Dear colleague,

The first argument in this letter is wrong, and I set it out so that you can see where it breaks. It finds the temperature gradient at which thermomigration is as strong as electromigration, and concludes that this gradient stops the bismuth in a solder joint. In the joint described below, it doubles the drift.

The joint and the conventions

Model a eutectic SnBi joint as a homogeneous layer from x = 0 to x = L, with Bi as its one mobile species, at concentration c. The conventional current density j is positive along +x. We drive j > 0, so the current enters at x = 0, the anode, and the electrons enter at x = L, the cathode. The temperature is held to the linear profile

T(x) = Tₘ + G(x − L/2),

where Tₘ is the midplane temperature. The gradient G = dT/dx is positive when the cathode is the hotter face.

The electromigration and thermomigration forces on a Bi atom, positive along +x, are

Fₑ = Z*eρj,   Fₜ = −Q*G/T.   (1)

Here e is the positive elementary charge, ρ the resistivity of the solder, Z* the effective charge number and Q* the heat of transport per atom. An atom with Z* < 0 is pushed along the electron flow, and one with Q* > 0 is pushed toward the cold face. I take ρ, Z* and Q* as nonzero constants, the diffusion as that of an ideal solution, and the layer as free of stress. With F = Fₑ + Fₜ, the atomic flux is

J = −D ∂c/∂x + cv,   v = DF/(kT),   (2)

where D is the diffusivity, k Boltzmann's constant and v the drift velocity.

The conditions are a midplane at 80 °C (Tₘ = 353.15 K), j = 1000 A/cm² and L = 100 μm, with the heater on the cathode side. I assume Z* = −10, Q* = +0.1 eV, ρ = 4 × 10⁻⁷ Ω m and, at the midplane, D = 10⁻¹⁴ m²/s. The signs are assumed along with the sizes, so every result below belongs to this model and is no statement about the real alloy.

The wrong attempt

(W1) The current exerts a force of magnitude |Z*|eρ|j| = 40 eV/m.

(W2) At the midplane the gradient exerts a force of magnitude |Q*||G|/Tₘ.

(W3) The two magnitudes are equal when |G| = Γ, where

Γ = |Z*|eρ|j|Tₘ/|Q*| = 1413 K/cm.

(W4) Equal forces cancel, so at |G| = Γ the net force is |Fₑ| − |Fₜ| = 0.

(W5) Wrong answer: turn up the heater until the cathode is ΓL = 14.1 K hotter than the anode, and the Bi at the midplane stops drifting.

The symptom

Nothing in those five lines uses the direction of the current. If they prove that the drift stops for j, they equally prove that it stops for −j in the same temperature profile. But reversing the current reverses Fₑ and leaves Fₜ alone, so (1) gives, at the midplane,

F(j) + F(−j) = 2Fₜ = −2Q*G/Tₘ.   (3)

The right side is not zero at |G| = Γ. The two net forces therefore cannot both vanish, and the argument contradicts the force laws it started from.

On your bench, the model joint would show this as a dependence on polarity. With the heater set as in (W5), the midplane drift velocity is −0.0263 nm/s, directed toward the anode. Swap the leads while holding the temperatures, and it falls to zero. The attempt predicts zero both times.

The faulty line

Lines (W1) to (W3) are correct, and Γ is indeed the gradient at which the two forces are equally strong. The fault is in (W4). The magnitude of a sum of two forces along one axis is the difference of their magnitudes when they point in opposite directions, and the sum of their magnitudes when they point the same way. Line (W4) took the first case without checking.

In our joint, Z* < 0 sends Bi along the electron flow, toward the anode. Since Q* > 0, the gradient sends Bi toward the cold face, and with the heater on the cathode that is the anode again. The forces add.

The mended derivation

Keep the signs in (1) and add the forces at the midplane:

F = Z*eρj − Q*G/Tₘ.

This vanishes at the signed gradient

G₀ = Z*eρjTₘ/Q*,   (4)

whose magnitude is Γ. Since Fₜ/Fₑ = −G/G₀, the net force at any gradient is

F = Fₑ(1 − G/G₀) = Fₑ(1 − s|G|/Γ),   (5)

where s is the sign of the product Z*Q*jG. The condition |G| = Γ thus has two outcomes. For s = +1 the forces cancel, and for s = −1 the net force is 2Fₑ. To stop the drift, make the cathode the hotter face if Z* and Q* have the same sign, and the anode if they have opposite signs.

Our model has opposite signs, so G₀ = −1413 K/cm. The heater belongs on the anode, which must be held at 87.1 °C with the cathode at 72.9 °C.

The reversal that exposed the mistake also lets you find G₀ without knowing D, Z* or Q*. Let v₊ and v₋ be the midplane drift velocities for j and −j at one nonzero gradient G. By (2), their difference is 2DFₑ/(kTₘ) and their sum is 2DFₜ/(kTₘ). Dividing, and using Fₑ/Fₜ = −G₀/G, gives the balancing gradient for the current j:

G₀ = −G(v₊ − v₋)/(v₊ + v₋).   (6)

The size of the error

The attempt chose G = +Γ where −Γ was needed, a miss of 2825 K/cm. It predicted no force at the midplane, where the force is in fact −80 eV/m. The drift velocity of −0.0263 nm/s is twice the −0.0131 nm/s that the current produces in an isothermal joint at Tₘ.

The midplane drift velocity v is plotted against G/Γ for both directions of a current of 1000 A/cm², with the midplane held at 80 °C and Γ = 1413 K/cm. The line for j crosses zero at G = −Γ, and at G = +Γ, where the attempt put it, the drift toward the anode is twice its isothermal value. It is the line for −j, with the leads swapped, that crosses zero there.

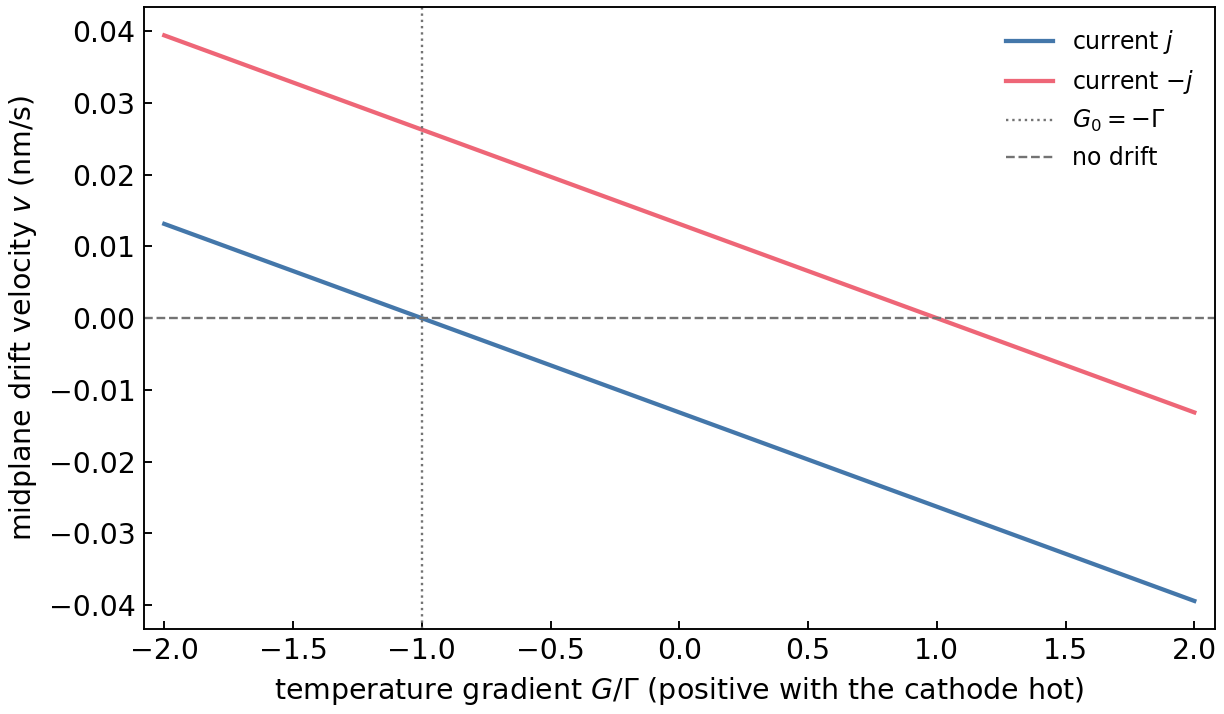

To see how much Bi this redistributes, let both faces block the flux and wait for the steady state. Then J = 0, and (2) gives d(ln c)/dx = F/(kT), whatever the value of D. Write G = σΓ with σ = ±1, and define

u = 2x/L − 1,   δ = ΓL/(2Tₘ),   a = |Fₑ|L/(kTₘ).

Here δ = 0.0200 and a = 0.131. The temperature is T = Tₘ(1 + σδu), and for the signs of our model the force is F = −|Fₑ|(1 + σTₘ/T). Integrating across the joint, with u running from −1 to 1 and δ < 1,

ln[c(0)/c(L)] = (a/2) ∫ [1/(1 + σδu) + σ/(1 + σδu)²] du
= a[(artanh δ)/δ + σ/(1 − δ²)].   (7)

In the isothermal joint the logarithm is simply a. The steady ratio of the Bi concentration at the anode to that at the cathode is therefore

with no gradient: 1.140;
with the cathode hot, G = +Γ, as in the attempt: 1.301;
with the anode hot, G = −Γ, as in (4): 0.999965.

The last ratio differs from 1 because Fₜ varies as 1/T while Fₑ is constant, so the balance struck at the midplane does not extend to the faces. The leftover force is largest at the cold face, where its magnitude is δ/(1 − δ) times |Fₑ|, or 2.04 percent of it. It changes sign at the midplane, and for σ = −1 the expansion of (7) begins at second order, with −2aδ²/3.

With the heater on the anode, the concentrations at the two faces thus differ by 0.0035 percent. With the heater where the wrong attempt left it, the anode ends up 30 percent richer in Bi than the cathode, against 14 percent with no gradient at all.